# Dynamic avalanche voltage set by extracted holes

**Lecturer:** Take a p⁺n diode in reverse recovery. The p⁺ region ends at $x=0$, and a space-charge layer fills the n region for $0<x<W$. Stored electron–hole plasma lies beyond $W$ and feeds holes into the layer. They cross it towards the p⁺ side. Let $J_R$ be the magnitude of the hole current density entering at $x=W$, $v_s$ the saturated hole velocity, $N_D$ the donor density and $\varepsilon=\varepsilon_r\varepsilon_0$ the permittivity. $E$ denotes the magnitude of the field. Electrons and holes both ionise at the rate $\alpha=AE^m$ per unit path, with $m>1$. The claim is

$$N_{\rm eff}=N_D+\frac{J_R}{qv_s},\qquad V_{\rm av}=\frac{\varepsilon}{2qN_{\rm eff}}\left[\frac{(m+1)\,qN_{\rm eff}}{\varepsilon A}\right]^{2/(m+1)} .$$

**Student:** I object to the first formula already. The holes are being removed. Removing positive charge should lower the space charge.

**Lecturer:** The plasma loses them, but the layer holds them while they are in transit. A hole in transit is positive, like an ionised donor, so the two densities add.

**Student:** And what does "avalanche voltage" mean here? Once carriers multiply, they change the field too.

**Lecturer:** So we fix a definition. The field is calculated from donors and extracted holes, and the charge of carriers generated by impact is left out of it. $V_{\rm av}$ is the voltage across the layer at which multiplication in this frozen field diverges. The voltage drop inside the p⁺ region is set to zero.

## First derivation: field and current equations

**Student:** Start with the field, then, and don't skip the hole density.

**Lecturer:** In quasi-steady conditions, and before multiplication is counted, the hole current density is $J_R$ at every $x$. With velocity $v_s$ throughout the layer, $J_R=qpv_s$, so $p=J_R/(qv_s)$ is uniform. With fully ionised donors the charge density is $q(N_D+p)=qN_{\rm eff}$.

The field points towards the p⁺ side. Its magnitude therefore falls with $x$, and Poisson's equation reads

$$\frac{dE}{dx}=-k,\qquad k=\frac{qN_{\rm eff}}{\varepsilon}.$$

The field is set to zero at the plasma edge, $E(W)=0$. Hence

$$E(x)=k(W-x),\qquad E_m=kW,\qquad V=\int_0^W E\,dx=\frac{kW^2}{2}=\frac{E_m^2}{2k}.$$

**Student:** That's a triangle. Where does breakdown come in? I have seen "ionisation integral equals one" written down as if it were a law.

**Lecturer:** Here it follows from the continuity equations. Let $J_p(x)$ and $J_n(x)$ be the magnitudes of the hole and electron current densities. Both currents point towards the p⁺ side, so $J=J_p+J_n$, and in a steady state $J$ is independent of $x$. Generated electrons drift towards larger $x$ and generated holes towards smaller $x$:

$$\frac{dJ_n}{dx}=\alpha J,\qquad \frac{dJ_p}{dx}=-\alpha J .$$

The plasma supplies $J_p(W)=J_R$. No electrons enter from the p⁺ side, so $J_n(0)=0$ and $J_p(0)=J$. Integrating the second equation across the layer gives

$$J_R=J-J\Phi,\qquad \Phi=\int_0^W\alpha\,dx,\qquad J=\frac{J_R}{1-\Phi}.$$

The current diverges as $\Phi$ rises to one.

**Student:** Where did you use equal rates?

**Lecturer:** In writing the generation as $\alpha(J_n+J_p)=\alpha J$. With different rates the source would depend on how the current is divided between electrons and holes, and that division changes with $x$.

Now insert the triangular field and change the variable from $x$ to $E$, with $dx=-dE/k$:

$$\Phi=\frac{A}{k}\int_0^{E_m}E^m\,dE=\frac{A\,E_m^{m+1}}{(m+1)k}.$$

Setting $\Phi=1$ yields the peak field

$$E_m=\left[\frac{(m+1)k}{A}\right]^{1/(m+1)} .$$

Put this into $V=E_m^2/(2k)$:

$$V_{\rm av}=\frac{1}{2k}\left[\frac{(m+1)k}{A}\right]^{2/(m+1)} .$$

With $k=qN_{\rm eff}/\varepsilon$ this is the claimed formula.

**Student:** The bracket grows with $N_{\rm eff}$. So more holes could raise the voltage?

**Lecturer:** Collect the powers. The prefactor contributes $-1$ and the bracket $2/(m+1)$, which gives

$$V_{\rm av}\propto N_{\rm eff}^{-(m-1)/(m+1)} .$$

For $m>1$ the exponent is negative. The peak field at breakdown does rise, as $N_{\rm eff}^{1/(m+1)}$, but the width falls as $N_{\rm eff}^{-m/(m+1)}$, and the voltage is half their product.

## Second derivation: counting descendants in a growing layer

**Student:** I'd trust it more if you reached it without the current equations and without solving for the peak field.

**Lecturer:** Then we count charges and ionising events. First the charge. A hole needs the time $z/v_s$ to cross a slice of thickness $z$. Holes arrive with charge $J_R$ per unit area and time, so the slice holds the mobile charge $J_Rz/v_s$ per unit area. Adding the donors gives

$$qN_Dz+\frac{J_Rz}{v_s}=qN_{\rm eff}z .$$

Let $z$ be the distance from the plasma edge, measured towards the junction. The field vanishes at $z=0$, so Gauss's law gives the field $kz$ at distance $z$, with the same abbreviation $k=qN_{\rm eff}/\varepsilon$.

**Student:** And the breakdown condition?

**Lecturer:** Follow one pair created at an arbitrary position $x$. Its hole travels from $x$ to $0$, and its electron travels from $x$ to $W$. The expected number of new pairs that these two carriers create directly is

$$\int_0^x\alpha\,dx'+\int_x^W\alpha\,dx'=\Phi .$$

Between them they cover the layer once, so the number doesn't depend on the birthplace. Each new pair has the same expected number of direct descendants. One extracted hole crosses the whole layer and creates $\Phi$ pairs on average. These create $\Phi^2$, and so on. The expected number of holes reaching the p⁺ side per extracted hole is

$$1+\Phi+\Phi^2+\dots=\frac{1}{1-\Phi}\qquad(\Phi<1),$$

and the sum diverges at $\Phi=1$.

**Student:** Doesn't a parent disappear when it ionises? Then you would be counting the remaining path twice.

**Lecturer:** The parent survives the event and continues along its path. The new electron and the new hole form the next generation. Each path is assigned to one carrier, so nothing is counted twice.

Now let the layer grow at fixed $J_R$. Seen from the plasma edge, the field at a given $z$ stays $kz$. Widening from $W$ to $W+dW$ appends one slice next to the junction, where the field is $kW$. This slice adds

$$dV=kW\,dW,\qquad d\Phi=A(kW)^m\,dW .$$

**Student:** But the depletion edge is what moves. Why is the new slice at the junction?

**Lecturer:** That comes from the choice of origin. At a fixed distance from the junction, every field value rises by $k\,dW$. The voltage then rises by $W\cdot k\,dW$, which is the same $dV$. With the origin at the moving edge, the old part of the profile is unchanged and the gain sits in the last slice.

Integrating $dV$ from $W=0$ gives $V=kW^2/2$, so $kW=(2k)^{1/2}\,V^{1/2}$. Divide the two increments:

$$\frac{d\Phi}{dV}=A(kW)^{m-1}=A\,(2k)^{(m-1)/2}\,V^{(m-1)/2} .$$

A layer of zero width has $\Phi=0$ at $V=0$. Integration therefore gives

$$\Phi(V)=\frac{2}{m+1}\,A\,(2k)^{(m-1)/2}\,V^{(m+1)/2} .$$

Set $\Phi=1$ and solve for the voltage:

$$V_{\rm av}=\left[\frac{1}{A}\,\frac{m+1}{2}\right]^{2/(m+1)}(2k)^{-(m-1)/(m+1)} .$$

**Student:** That isn't the formula you promised.

**Lecturer:** Split the power of $2k$ by means of

$$-\frac{m-1}{m+1}=-1+\frac{2}{m+1} .$$

One factor $1/(2k)$ stays in front. The remaining factor $(2k)^{2/(m+1)}$ enters the bracket, where its factor of two cancels the same factor in the denominator:

$$V_{\rm av}=\frac{1}{2k}\left[\frac{(m+1)k}{A}\right]^{2/(m+1)}.$$

This is the first result again. The second route also gives the approach to breakdown, $\Phi=(V/V_{\rm av})^{(m+1)/2}$.

## A silicon diode at 400 K

**Student:** Let me see numbers. Where do $A$ and $m$ come from at this temperature?

**Lecturer:** From a refit within a model. Assume that both carriers follow $\alpha_{\rm exp}=a\,e^{-b/E}$ at 400 K, with assumed $a=$ 10⁶ cm⁻¹ and $b=$ 1.75 × 10⁶ V/cm. Match a power law to it at an assumed fit field $E_0=$ 2.5 × 10⁵ V/cm, in value and in logarithmic slope. Since $d\ln\alpha_{\rm exp}/d\ln E=b/E$,

$$m=\frac{b}{E_0},\qquad \alpha_0=a\,e^{-m},\qquad A=\frac{\alpha_0}{E_0^{\,m}} .$$

This gives $m=$ 7 and $\alpha_0=$ 912 cm⁻¹. The voltage formula becomes

$$V_{\rm av}=\frac{E_0^2}{2k}\left[\frac{(m+1)k}{\alpha_0E_0}\right]^{2/(m+1)} ,$$

in which the bracket has no unit.

For the permittivity take $\varepsilon_r=$ 11.7, a compiled value at 300 K (Ioffe Institute), which the model carries over unchanged to 400 K. The assumed hole velocity is $v_s=$ 8 × 10⁶ cm/s. The diode has $N_D=$ 10¹⁴ cm⁻³ and an n region 200 µm thick, and the extracted hole current density is $J_R=$ 200 A/cm².

| Quantity | Without extracted holes | During recovery |
|---|---|---|
| Positive charge density / $q$ (cm⁻³) | 10¹⁴ | 2.56 × 10¹⁴ |
| Peak field at breakdown (V/cm) | 2.32 × 10⁵ | 2.60 × 10⁵ |
| Layer width at breakdown (µm) | 150 | 65.8 |
| Avalanche voltage (V) | 1730 | 857 |

Both widths are smaller than the n region, so the triangle fits in both cases. In the recovery column, plasma is taken to remain beyond the stated width. The holes in transit have a density of 1.56 × 10¹⁴ cm⁻³. They reduce the avalanche voltage to 0.494 of its value without them.

**Student:** Suppose the diode must block 1200 V while it recovers. How much hole current can it carry?

**Lecturer:** Call the voltage without extracted holes $V_0$. The scaling law gives $V_{\rm av}/V_0=(N_D/N_{\rm eff})^{(m-1)/(m+1)}$. Set $V_{\rm av}$ equal to the required voltage $V_B<V_0$ and solve:

$$J_R=qv_sN_D\left[\left(\frac{V_0}{V_B}\right)^{(m+1)/(m-1)}-1\right].$$

The result is 81.3 A/cm². At a smaller $J_R$ the model's ionisation integral at 1200 V stays below one. The 200 A/cm² of the table exceeds this limit.

The avalanche voltage $V_{\rm av}$ is plotted here against the extracted hole current density $J_R$, with $N_D=$ 10¹⁴ cm⁻³ and $v_s=$ 8 × 10⁶ cm/s held fixed at 400 K. It falls from 1730 V without extracted holes, most steeply at small $J_R$, and meets the required 1200 V at 81.3 A/cm². To the right of that crossing the diode can no longer block the required voltage in this model.

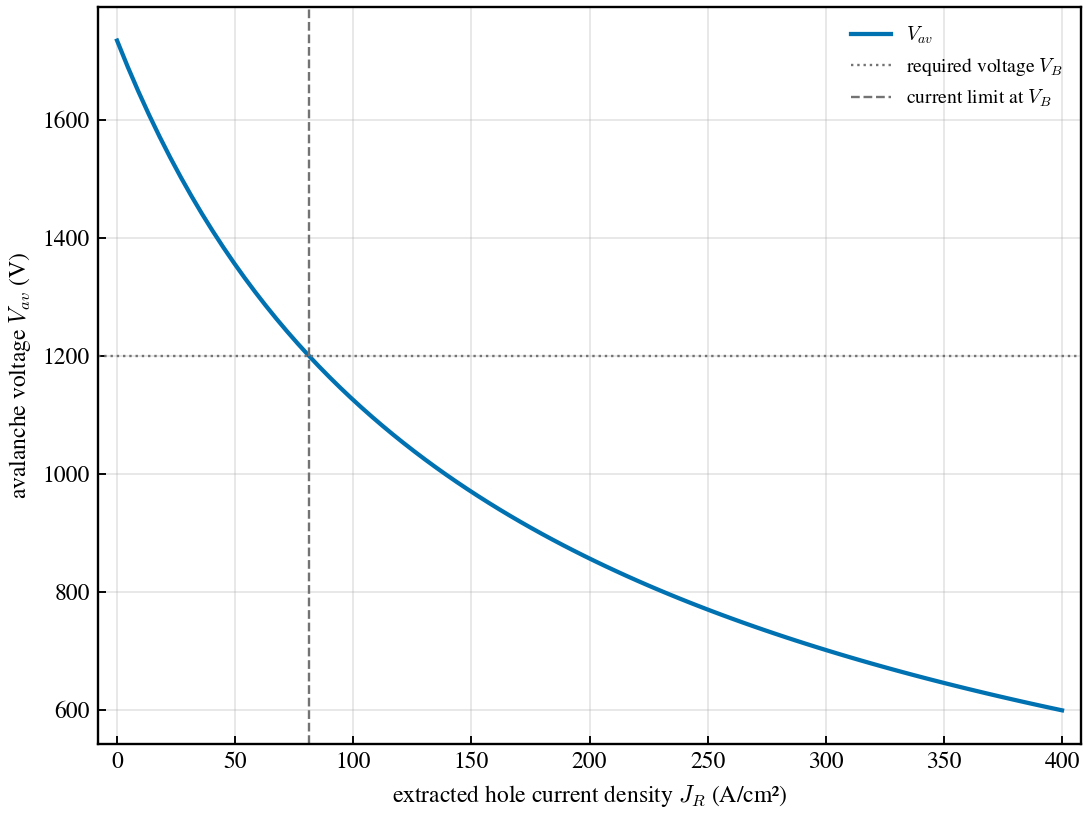

**Student:** You replaced an exponential by a power. On which side does that err?

**Lecturer:** On a plot of $\ln\alpha$ against $\ln E$, the power law is the tangent to the exponential law at $E_0$. The second derivative of $-b/E$ with respect to $\ln E$ is $-b/E$, which is negative. The curve is therefore concave and lies below its tangent away from $E_0$. Integrating $\alpha_{\rm exp}$ over the triangular field at our recovery value of $V_{\rm av}$ gives 0.933, which is less than one. This integral grows with voltage, so the exponential law reaches one at a higher voltage. The refit errs towards a low avalanche voltage.

**Student:** One more attack. At $V_{\rm av}$ your current is infinite, yet your space charge uses $J_R$.

**Lecturer:** That is the price of the frozen field. Take $\Phi=1/2$, where $J$ is twice $J_R$. By the approach law this happens at $2^{-2/(m+1)}V_{\rm av}$, here 0.841 of $V_{\rm av}$. At the junction the whole current is carried by holes, so their density there would be $J/(qv_s)$, twice what the field equation contains. $V_{\rm av}$ is thus the threshold of the frozen-field model. A calculation of the current beyond onset has to put the generated charge back into Poisson's equation.

## What each route assumes

**Student:** Then list the premises, and don't tell me the routes share nothing.

**Lecturer:** They share the physical model:

- The layer is one-dimensional, with uniform, fully ionised donors and zero field at the plasma edge.
- Extracted holes move at $v_s$ throughout the layer, and $J_R$ changes little during a transit.
- The field omits the charge of impact-generated carriers.
- Both carriers ionise at the same local rate $AE^m$, and recombination and thermal generation in the layer are left out.
- The layer ends inside the n region.

The first route adds these premises:

- The multiplied electron and hole currents obey steady continuity equations.
- No electron current enters from the p⁺ side.
- Breakdown is the divergence of the steady current as $\Phi$ approaches one from below.

The second route adds these:

- Each carrier crosses its remaining path to the layer boundary, and its expected number of ionising events is the integral of $\alpha$ along that path.
- Breakdown is the divergence of the expected number of descendants.
- Layers of different width are compared at the same $J_R$, starting from $\Phi=0$ at $V=0$.

**Student:** So the second route checks the breakdown condition and the algebra, but not the uniform charge.

**Lecturer:** Yes. Both routes take the uniform hole density from the constant velocity. If $v_s$ is replaced by a velocity that varies with $x$, then $p=J_R/(qv)$ varies too, the field is no longer a triangle, and both derivations must be redone from Poisson's equation or Gauss's law onwards.